# Smallest particle above the molecular scattering of a gas

**Conventions.** SI units are used. The light is a linearly polarised plane wave of vacuum wavelength $\lambda$, angular frequency $\omega=2\pi c/\lambda$, field amplitude $E_0$ and intensity $I=\tfrac12\varepsilon_0cE_0^2$. A polarizability is stated as a volume $a$: the induced dipole amplitude is $\mu=4\pi\varepsilon_0aE_0$. A scattering cross-section $\sigma$ is the total scattered power divided by $I$. The symbol $k$ is the required signal-to-noise ratio, and $k_B$ is the Boltzmann constant.

**Premises.** Molecules and particle are non-absorbing, have scalar polarizabilities and scatter elastically. The particle is a homogeneous sphere of diameter $d$ and real refractive index $m>1$, small enough against $\lambda$ to be treated as one dipole. The gas is ideal, and its refractive index is set to one where it surrounds the particle. Stray light and detector dark counts are set to zero.

## Problem 1. Cross-section of an induced dipole

An oscillating dipole of amplitude $\mu$ radiates the time-averaged power per solid angle

$$\frac{dP_s}{d\Omega}=\frac{\omega^4\mu^2\sin^2\gamma}{32\pi^2\varepsilon_0c^3},$$

where $\gamma$ is the angle between the dipole axis and the direction of emission. Find $\sigma$ in terms of $a$ and $\lambda$.

### Solution

The solid-angle integral is

$$\int\sin^2\gamma\,d\Omega=2\pi\int_0^\pi\sin^3\gamma\,d\gamma=\frac{8\pi}{3}.$$

The total radiated power is therefore

$$P_s=\frac{\omega^4\mu^2}{12\pi\varepsilon_0c^3}.$$

Inserting $\mu=4\pi\varepsilon_0aE_0$ and dividing by $I=\tfrac12\varepsilon_0cE_0^2$ gives

$$\sigma=\frac{8\pi}{3}\left(\frac{\omega}{c}\right)^4a^2
=\frac{128\pi^5}{3}\,\frac{a^2}{\lambda^4}.$$

For a gas molecule of polarizability volume $a$ this is the molecular cross-section $\sigma_m$. The cross-section grows as the square of the polarizability: $M$ identical dipoles that oscillate in phase at one place scatter $M^2$ times as much as one of them.

## Problem 2. Cross-section of a small sphere

A uniformly polarised sphere with polarisation density $\Pi$ produces the internal depolarising field $-\Pi/(3\varepsilon_0)$. Find the polarizability volume $a_p$ of the particle and its cross-section $\sigma_p$.

### Solution

Across a sphere much smaller than the wavelength the incident field is uniform at each instant. The internal field $E_i$ satisfies

$$E_i=E_0-\frac{\Pi}{3\varepsilon_0},\qquad \Pi=\varepsilon_0(m^2-1)E_i.$$

Eliminating $\Pi$ gives

$$E_i=\frac{3}{m^2+2}E_0.$$

The dipole amplitude is $\Pi$ times the volume $\pi d^3/6$:

$$\mu_p=\varepsilon_0(m^2-1)\frac{3}{m^2+2}\,\frac{\pi d^3}{6}E_0.$$

Comparison with $\mu_p=4\pi\varepsilon_0a_pE_0$ yields

$$a_p=K\left(\frac d2\right)^3,\qquad K=\frac{m^2-1}{m^2+2}.$$

Problem 1 then gives

$$\sigma_p=\frac{2\pi^5}{3}\,K^2\,\frac{d^6}{\lambda^4}.$$

The sixth power of $d$ arises because the dipole is proportional to the particle's volume and the scattered power to the square of the dipole.

## Problem 3. Detected photons per unit cross-section

A lens collects the light inside a cone of half-angle $\theta_c$. The axis of the cone is perpendicular both to the beam and to the incident electric field. Every scatterer in view is taken to see the same cone. A collected photon is counted with probability $\eta$.

(a) Find the fraction $g$ of the scattered photons that enters the cone.

(b) Find the factor $F$ that turns a cross-section into a mean number of counts during a time $\tau$ at uniform intensity $I$.

### Solution

**(a)** Let $\theta$ be the angle from the cone axis and $\varphi$ the azimuth about it, measured from the direction of the electric field. The component of the emission direction along the dipole is $\cos\gamma=\sin\theta\cos\varphi$. The dipole pattern normalised to one over all directions is $3\sin^2\gamma/(8\pi)$, so that

$$g=\frac{3}{8\pi}\int_0^{\theta_c}\!\!\int_0^{2\pi}
\left(1-\sin^2\theta\cos^2\varphi\right)\sin\theta\,d\varphi\,d\theta.$$

The azimuthal integral is $2\pi-\pi\sin^2\theta$. With $C=\cos\theta_c$, the two remaining integrals are

$$\int_0^{\theta_c}\sin\theta\,d\theta=1-C,\qquad
\int_0^{\theta_c}\sin^3\theta\,d\theta=\frac23-C+\frac{C^3}{3}.$$

Hence

$$g=\frac12-\frac{3C}{8}-\frac{C^3}{8}.$$

For $\theta_c=\pi/2$ this gives one half, and for $\theta_c=\pi$ it gives one, as the symmetry and the normalisation of the pattern require.

**(b)** The incident photon flux is $I\lambda/(hc)$ per unit area and time. A scatterer of cross-section $\sigma$ scatters $\sigma I\lambda\tau/(hc)$ photons on average during $\tau$. The fraction $\eta g$ of them is counted. The mean count is thus $F\sigma$ with

$$F=\eta g\,\frac{I\lambda\tau}{hc}.$$

$F$ has the dimension of an inverse area. Sphere and molecules have the same dipole pattern, so the same $F$ applies to both.

## Problem 4. Signal and background counts

The view volume $V$ holds on average $N=nV$ molecules, where $n$ is the number density. In the direction of the detector their scattered waves have independent phases $\phi_j$, each uniform over a full circle. Find the mean counts from the gas and from a particle in it.

### Solution

Measure field amplitudes in units of the wave from one molecule. The particle contributes the amplitude $s=a_p/a$, whose phase is chosen as zero. For $N$ molecules the intensity in these units is

$$\left|s+\sum_j e^{i\phi_j}\right|^2
=s^2+N+2s\sum_j\cos\phi_j+2\sum_{j<l}\cos(\phi_j-\phi_l).$$

Each cosine averages to zero over independent uniform phases. The mean intensity is $s^2+N$. The factor $s^2$ equals $\sigma_p/\sigma_m$ by Problem 1, so the mean scattered power corresponds to the cross-section $\sigma_p+N\sigma_m$.

The mean signal $S$ and the mean background $B$ are therefore

$$S=F\sigma_p,\qquad B=F\,nV\sigma_m.$$

The next step uses a further premise: the interference terms average out over the lens aperture and the counting time, so that the total count follows a Poisson distribution with mean $S+B$.

## Problem 5. The detection criterion

The mean background $B$ is known and is subtracted from the count. A particle counts as detected when its mean signal is $k$ times the standard deviation of the total count.

(a) Find the smallest signal $S$ for any $B>0$.

(b) Find the smallest cross-section when the shot noise of the gas scattering dominates.

(c) Find the smallest signal without gas.

### Solution

**(a)** The variance of a Poisson distribution equals its mean. The criterion is

$$S=k\sqrt{S+B}\quad\Longrightarrow\quad S^2-k^2S-k^2B=0.$$

The positive root is

$$S=\frac{k^2}{2}+k\sqrt{B+\frac{k^2}{4}}.$$

With $x=k/(2\sqrt B)$ it becomes

$$S=k\sqrt B\left(x+\sqrt{1+x^2}\right)=k\sqrt B\;e^{\operatorname{arsinh}x}.$$

**(b)** For $B\gg k^2$ the quantity $x$ tends to zero and the exponential to one, which leaves $S=k\sqrt B$. Inserting $S=F\sigma_p$ and $B=F\,nV\sigma_m$ gives

$$\sigma_{p,\min}=k\sqrt{\frac{nV\sigma_m}{F}}.$$

The subtraction removes the mean background, while its fluctuation $\sqrt B$ remains and sets the limit.

**(c)** For $B=0$ the criterion reads $S=k\sqrt S$, and its positive solution is $S=k^2$.

## Problem 6. The smallest diameter

(a) Convert the cross-section of Problem 5(b) into a diameter $d_{\min}$ and state how it scales with $nV/F$.

(b) Find the correction due to the shot noise of the particle's own signal.

(c) Find the number $M$ of gas molecules whose combined polarizability equals that of the smallest detectable particle.

### Solution

**(a)** Setting $\sigma_p$ from Problem 2 equal to $\sigma_{p,\min}$ gives

$$d_{\min}^6=\frac{3\lambda^4}{2\pi^5K^2}\;k\sqrt{\frac{nV}{F}\,\frac{128\pi^5a^2}{3\lambda^4}}.$$

The numerical factors combine as

$$\frac{3}{2\pi^5}\sqrt{\frac{128\pi^5}{3}}=\sqrt{\frac{96}{\pi^5}}=\frac{4\sqrt6}{\pi^{5/2}}.$$

The result is

$$\boxed{\,d_{\min}=\left(\frac{4\sqrt6}{\pi^{5/2}}\,\frac{k\,a\,\lambda^2}{K^2}\right)^{1/6}\left(\frac{nV}{F}\right)^{1/12}}$$

At fixed $k$, $a$, $\lambda$ and $m$ the diameter scales as $(nV/F)^{1/12}$. The exponent is the product of one half from the shot noise and one sixth from the dipole cross-section. To halve $d_{\min}$, the ratio $nV/F$ has to fall by the factor $2^{12}$, which is 4096.

**(b)** The required signal is larger than $k\sqrt B$ by the factor $e^{\operatorname{arsinh}x}$, and the diameter grows as the sixth root of the signal:

$$d=d_{\min}\,e^{\operatorname{arsinh}(x)/6},\qquad x=\frac{k}{2\sqrt B}.$$

To first order in $x$ the relative increase of the diameter is $x/6=k/(12\sqrt B)$.

**(c)** At the limit of part (a), the ratio of the cross-sections is

$$\frac{\sigma_p}{\sigma_m}=\frac{S}{B/N}=\frac{kN}{\sqrt B}.$$

This ratio is also $(a_p/a)^2=M^2$, hence

$$M=\sqrt{\frac{kN}{\sqrt B}}.$$

The particle competes with $N$ molecules because its parts scatter in phase, whereas the molecules scatter with random phases.

## Problem 7. Beam, flow and pressure

A beam of power $P$ has a rectangular cross-section with sides $w$ and $b$ and uniform intensity. The detector sees a length $\ell$ of the beam. Particles cross the beam parallel to side $w$ at speed $u$, and the counting time equals the transit time. The gas has pressure $p$ and temperature $T$. Express $nV/F$ in these quantities and find how $d_{\min}$ scales with each of $p$, $P$, $b$ and $\lambda$ when all other input quantities are fixed.

### Solution

The intensity, the counting time and the view volume are

$$I=\frac{P}{wb},\qquad \tau=\frac wu,\qquad V=wb\ell.$$

Problem 3 then gives

$$F=\frac{\eta g P\lambda}{hc\,b\,u}.$$

The side $w$ cancels in $F$, since a wider beam lengthens the transit by the factor by which it lowers the intensity. With the ideal-gas density $n=p/(k_BT)$,

$$\frac{nV}{F}=\frac{p}{k_BT}\;\frac{w\,b^2\ell\,u\,hc}{\eta g P\lambda}.$$

The twelfth root gives the first three scalings:

$$d_{\min}\propto p^{1/12},\qquad d_{\min}\propto P^{-1/12},\qquad d_{\min}\propto b^{1/6}.$$

The wavelength enters twice. The first factor of the boxed result contributes $\lambda^{2/6}$, and the factor $1/\lambda$ in $nV/F$ contributes $\lambda^{-1/12}$. Together,

$$d_{\min}\propto\lambda^{1/3-1/12}=\lambda^{1/4}.$$

This last scaling holds $a$, $m$ and $\eta$ fixed while $\lambda$ changes.

## Problem 8. Sulfur hexafluoride etch gas at 1 bar

An optical counter samples sulfur hexafluoride, SF$_6$, under the conditions below. The entries marked "assumed" are model parameters, so the results belong to this model of the gas and of the particle.

| Quantity | Value | Status |
|---|---|---|
| pressure $p$ | 10⁵ Pa | given |
| temperature $T$ | 300 K | given |
| wavelength $\lambda$ | 532 nm | given |
| beam power $P$ | 1 W | given |
| beam side $w$ along the flow | 0.05 mm | given |
| beam side $b$ | 0.2 mm | given |
| viewed length $\ell$ | 0.2 mm | given |
| particle speed $u$ | 1 m/s | given |
| half-angle $\theta_c$ | 0.8 rad | given |
| signal-to-noise ratio $k$ | 5 | given |
| polarizability volume $a$ of the molecule | 4.5 Å$^3$ | assumed |
| refractive index $m$ of the particle | 1.5 | assumed |
| counting probability $\eta$ | 0.5 | assumed |

(a) Find the molecular cross-section and the number of molecules in view.

(b) Find $F$ and the background count.

(c) Find the smallest detectable diameter and check that gas shot noise dominates.

(d) Find the change of the limit when the pressure is halved, and the limit when the gas is removed.

### Solution

**(a)** Problem 1 gives $\sigma_m$ = 3.30 × 10⁻³⁰ m$^2$. The number density is $n=p/(k_BT)$ = 2.41 × 10²⁵ m$^{-3}$. The view volume is $V=wb\ell$ = 0.00200 mm$^3$, and it holds $N=nV$ = 4.83 × 10¹³ molecules on average.

**(b)** The cone collects the fraction $g$ = 0.196 of the scattered photons. The transit lasts $\tau=w/u$ = 5.00 × 10⁻⁵ s. Problem 7 gives $F$ = 1.32 × 10²¹ m$^{-2}$. The mean background during one transit is

$$B=F\,nV\sigma_m,$$

which amounts to 2.10 × 10⁵ counts with a standard deviation of 458 counts.

**(c)** The smallest signal in the limit of dominant gas noise is $k\sqrt B$ = 2290 counts. It corresponds to the cross-section $\sigma_{p,\min}$ = 1.74 × 10⁻¹⁸ m$^2$. With $K$ = 0.294 the boxed result of Problem 6 gives

**$d_{\min}$ = 44.6 nm.**

The dominance of the gas noise is confirmed by $x=k/(2\sqrt B)$ = 0.00546. The particle's own shot noise raises the diameter by 0.091 percent.

At this limit the particle adds 1.09 percent to the mean count of the gas. Its polarizability equals that of $M$ = 7.26 × 10⁵ gas molecules. The size parameter $\pi d_{\min}/\lambda$ is 0.264; the diameter rests on the dipole premise at this value.

**(d)** Halving the pressure at fixed temperature halves $n$ and multiplies $d_{\min}$ by $2^{-1/12}$ = 0.9439. The limit becomes 42.1 nm.

Without gas, Problem 5(c) requires $F\sigma_p=k^2$. Solving for the diameter gives

$$d_0=\left(\frac{3\lambda^4k^2}{2\pi^5K^2F}\right)^{1/6},$$

which is 21.0 nm. Under the same illumination and criterion, molecular scattering thus raises the smallest detectable diameter of the model particle from 21.0 nm to 44.6 nm.

The smallest detectable diameter levels off at $d_0$ as the pressure falls, whereas the boxed result for $d_{\min}$ keeps decreasing as $p^{1/12}$. Both are plotted against $p$, with all other inputs fixed at the values in the table. The boxed result crosses $d_0$ at 12 Pa, where $B=k^2$, and the diameter that includes the particle's own shot noise lies 8.4 percent higher there.

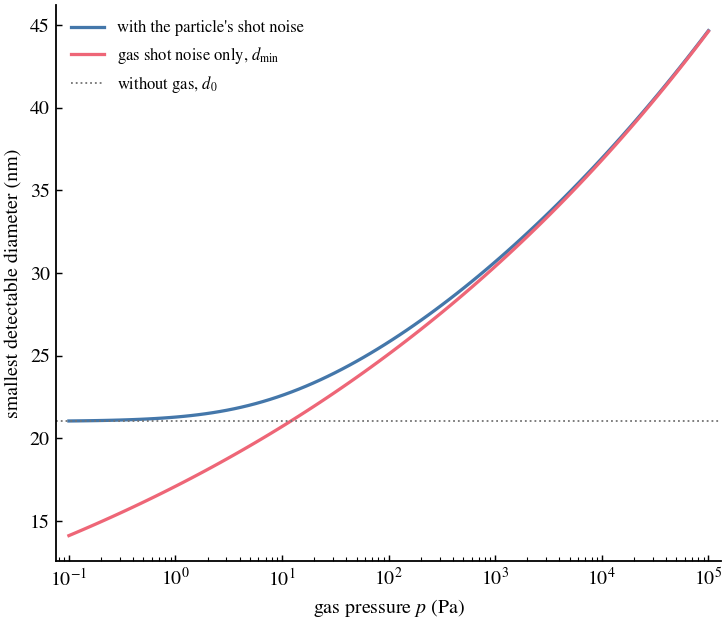

